EMISSIVITY ERROR IN NARROW-BAND INFRARED THERMOMETRY: LIMITS AND SCALING
Solution key, 20 marks

QUESTION

An oxidised copper package lid at T = 350 K is viewed by an infrared thermometer at λ = 10 µm. The lid is treated as an opaque model surface with an assumed emissivity ε = 0.60 at this wavelength and in the viewing direction. The operator enters the assumed value ε_a = 0.66. The lid faces a black enclosure at an assumed temperature T_b = 100 K.

The thermometer responds linearly to spectral radiance in a band so narrow that one wavelength represents it. It is calibrated on a black body, and the path neither absorbs nor emits. The reading T_i is found from the signal and ε_a with the background set to zero. Parts (a) to (d) take the reflected background as zero; part (e) restores it.

(a) Find the dimensionless groups. [3]
(b) Derive the reading and its error for a small emissivity error. [4]
(c) Find the limits in λ and T, with leading corrections and crossovers. [5]
(d) Treat small and large emissivity errors. [3]
(e) Find when the reflected background matters. [3]
(f) Evaluate the results for the lid. [2]

Conventions: δ = (ε_a − ε)/ε is the relative emissivity error, r = ε_a/ε = 1 + δ, and ΔT = T_i − T. A positive ΔT means a reading that is too high. The second radiation constant is c₂ = hc/k = 14388 µm K, with k the Boltzmann constant.

SOLUTION

(a) Dimensional analysis [3]

Planck's law gives the black-body spectral radiance per unit wavelength:

B(λ,T) = (2hc²/λ⁵) / [exp(c₂/λT) − 1].

The lid emits εB(λ,T). The thermometer interprets the same signal as ε_a B(λ,T_i), so

ε_a B(λ,T_i) = ε B(λ,T).

The instrument gain and the factor 2hc²/λ⁵ cancel. The dimensional quantities left are T_i, T, λ, h, c and k. They involve four base dimensions (mass, length, time, temperature), and h, c, λ and T are dimensionally independent. Six quantities less four dimensions leave two groups:

θ = T_i/T and x = hc/(kλT) = c₂/(λT).

The emissivities are already dimensionless and enter through their ratio r. Hence θ = F(x, r). At fixed r, the relative error depends on wavelength and temperature through the product λT: doubling λ and halving T leaves θ unchanged.

(b) Reading and first-order error [4]

Since c₂/(λT_i) = x/θ, the signal balance becomes

exp(x/θ) − 1 = r(eˣ − 1).

Put r = 1 + δ and p = 1 − e⁻ˣ. Then

exp(x/θ) = eˣ + δ(eˣ − 1) = eˣ(1 + pδ),

and taking the logarithm gives

θ = x / [x + ln(1 + pδ)].

For small δ, use ln(1 + pδ) = pδ − p²δ²/2 + … and expand the quotient:

θ − 1 = −sδ + s²(1 + x/2)δ² + …, with s(x) = (1 − e⁻ˣ)/x.

The first-order term is the required result:

ΔT/T = −(λT/c₂)[1 − exp(−c₂/(λT))] δ.

An emissivity entered too high makes the reading too low. The thermometer credits the surface with more emission per kelvin than it has, so a lower temperature accounts for the signal.

Check: differentiating Planck's law gives ∂ln B/∂ln T = x/(1 − e⁻ˣ) = 1/s. At constant signal, δ + (1/s)ΔT/T = 0, which is the same result.

(c) Limits in wavelength and temperature [5]

The sensitivity has the integral form

s(x) = ∫₀¹ e⁻ˣᵘ du.

It therefore falls steadily from 1 at x → 0 towards 0 at x → ∞. At fixed T and equal δ, a shorter wavelength gives a smaller first-order temperature error.

Small x (long wavelength or high temperature, the Rayleigh–Jeans side). Expanding the exponential gives

s = 1 − x/2 + x²/6 − …

The relative temperature error then approaches the relative emissivity error in magnitude. In absolute terms,

|ΔT| = |δ| [T − c₂/(2λ) + c₂²/(6λ²T) − …].

With λ → ∞ at fixed T, the error saturates at T|δ|. With T → ∞ at fixed λ, it grows linearly in T, and the leading correction is a constant offset.

Large x (short wavelength or low temperature, the Wien side). Here

s = 1/x − e⁻ˣ/x,
|ΔT| = |δ|(λT²/c₂)(1 − e⁻ˣ).

The leading error is linear in λ at fixed T and quadratic in T at fixed λ. Replacing s by 1/x overstates the error by the fraction 1/(eˣ − 1).

Crossover. The two leading forms, s = 1 and s = 1/x, meet at x = 1, or λT = c₂. There s = 1 − 1/e = 0.632.

A second measure uses the local exponent of s in λ at fixed T, which equals its exponent in T at fixed λ:

n = −d ln s/d ln x = 1 − x/(eˣ − 1).

It runs from n ≈ x/2 at small x to n → 1 at large x. Because (eˣ − 1)/x = ∫₀¹ eˣᵘ du rises with x, n also rises with x. The midpoint n = 1/2 satisfies eˣ − 1 = 2x, with positive root x = 1.26. The exponent of |ΔT| in T is 1 + n, so it passes through 3/2 at the same point.

For the temperature and wavelength of the question:

Fixed T = 350 K: asymptotes meet at λ = 41.1 µm; n = 1/2 at λ = 32.7 µm.
Fixed λ = 10 µm: asymptotes meet at T = 1439 K; n = 1/2 at T = 1145 K.

The last two temperatures are scales of Planck's law at this wavelength, not operating temperatures of the lid.

The sensitivity s follows the Wien form 1/x at short wavelengths and bends towards the Rayleigh–Jeans limit s = 1 at long ones, staying below both asymptotes, which cross at λ = 41.1 µm. The full s and its two leading forms are plotted against λ on logarithmic axes, with T = 350 K held fixed.

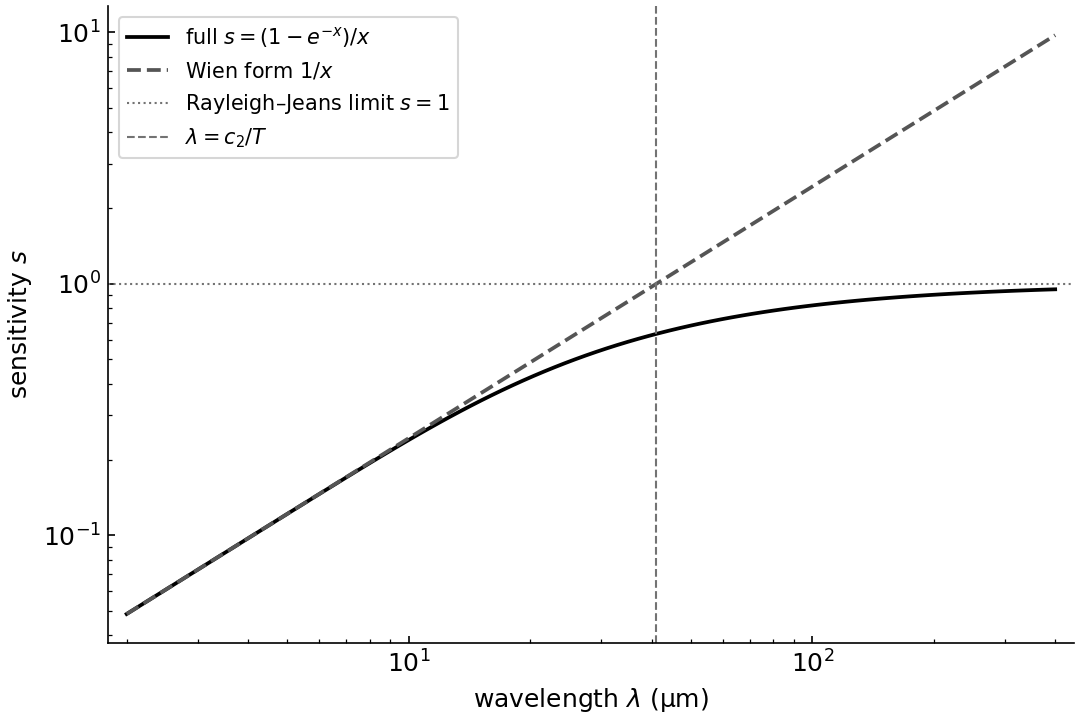

(d) Small and large emissivity errors [3]

Small |δ|. The ratio of the second-order term to the first-order term in part (b) is −κδ, where

κ = s(1 + x/2).

Its limits are κ → 1 for x → 0 and κ → 1/2 for x → ∞. The second-order term is positive for either sign of δ. It reduces the size of the error when ε_a is too high and increases it when ε_a is too low. It reaches one tenth of the first-order term at |δ| = 1/(10κ).

Large deviations. Define z = r(eˣ − 1), so that θ = x/ln(1 + z).

For z ≪ 1:

θ = x(1/z + 1/2 + …).

The reading diverges as 1/r. The inferred temperature lies on the Rayleigh–Jeans side even if the true one does not.

For z ≫ 1:

θ = x/ln z − x/[z(ln z)²] + …

At fixed x, the reading falls logarithmically with r. The two forms change over near z = 1, or r = 1/(eˣ − 1).

Since ε_a ≤ 1, r cannot exceed 1/ε. As θ decreases with r, the lowest reading that can be produced by the emissivity setting is the one at ε_a = 1, the radiance temperature.

(e) Reflected background [3]

By Kirchhoff's law and reciprocity, an opaque surface in uniform black surroundings reflects (1 − ε)B(λ,T_b) into the viewing direction. The signal becomes εB(λ,T)(1 + β), where

β = [(1 − ε)/ε] (eˣ − 1)/(exp(x_b) − 1), x_b = c₂/(λT_b).

A thermometer that ignores this contribution behaves as if r were replaced by r/(1 + β). To first order in δ and β,

ΔT/T = −s(δ − β).

The background raises the reading. With A = (1 − ε)(eˣ − 1)/ε, its limits are:

Cold surroundings, x_b ≫ 1: β = A exp(−x_b)[1 + exp(−x_b) + …].
Hot surroundings, x_b ≪ 1: β = A(1/x_b − 1/2 + …), linear in T_b at leading order.
High emissivity, ε → 1: β vanishes in proportion to 1 − ε.
Low emissivity, ε → 0: β grows as 1/ε − 1.

The zero-background result for the emissivity error therefore requires β ≪ |δ|. For δ > 0, the two effects are equal at β = δ, which gives

T_b* = c₂ / {λ ln[1 + A/δ]}.

At this temperature r/(1 + β) = 1, and the reading equals T although both the emissivity and the background are treated wrongly. A correct reading alone thus does not prove a correct emissivity setting.

(f) Numbers for the lid [2]

At T = 350 K and λ = 10 µm:

x = 4.11
s = 0.239
n = 0.931

The lid lies on the Wien side of the crossover. Dropping e⁻ˣ would overstate s by 1.67 percent. Each percent of emissivity error shifts the reading by 0.837 K to first order. This coefficient does not depend on the assumed emissivities.

Scaling with wavelength at the same T, for one percent of emissivity error:

λ = 3 µm: x = 13.7, s = 0.0730, |ΔT| = 0.255 K
λ = 10 µm: x = 4.11, s = 0.239, |ΔT| = 0.837 K
λ = 200 µm: x = 0.206, s = 0.904, |ΔT| = 3.16 K

For the assumed emissivities, δ = 0.100:

First-order estimate: 8.37 K too low.
With the second-order term: 7.76 K too low.
Closed form of part (b): 7.81 K too low, a reading of 342.2 K.

Here κ = 0.731, and the one-tenth limit of part (d) is |δ| = 0.137. The entered value lies inside it. Setting ε_a = 1 would give a radiance temperature of 311.8 K. The changeover to the diverging regime is at r = 0.0167.

For the enclosure at 100 K, β = 2.26 × 10⁻⁵, less than one thousandth of δ. Its first-order shift is 0.0019 K, so the zero-background premise holds in this model.

The balance temperature is T_b* = 240 K. If the enclosure were instead at 300 K, then β = 0.333 and the reading would be 366.9 K. The error would change sign: the reading would be too high although ε_a is too high. At that enclosure temperature, the reflected term must be subtracted from the signal before the emissivity formula is applied.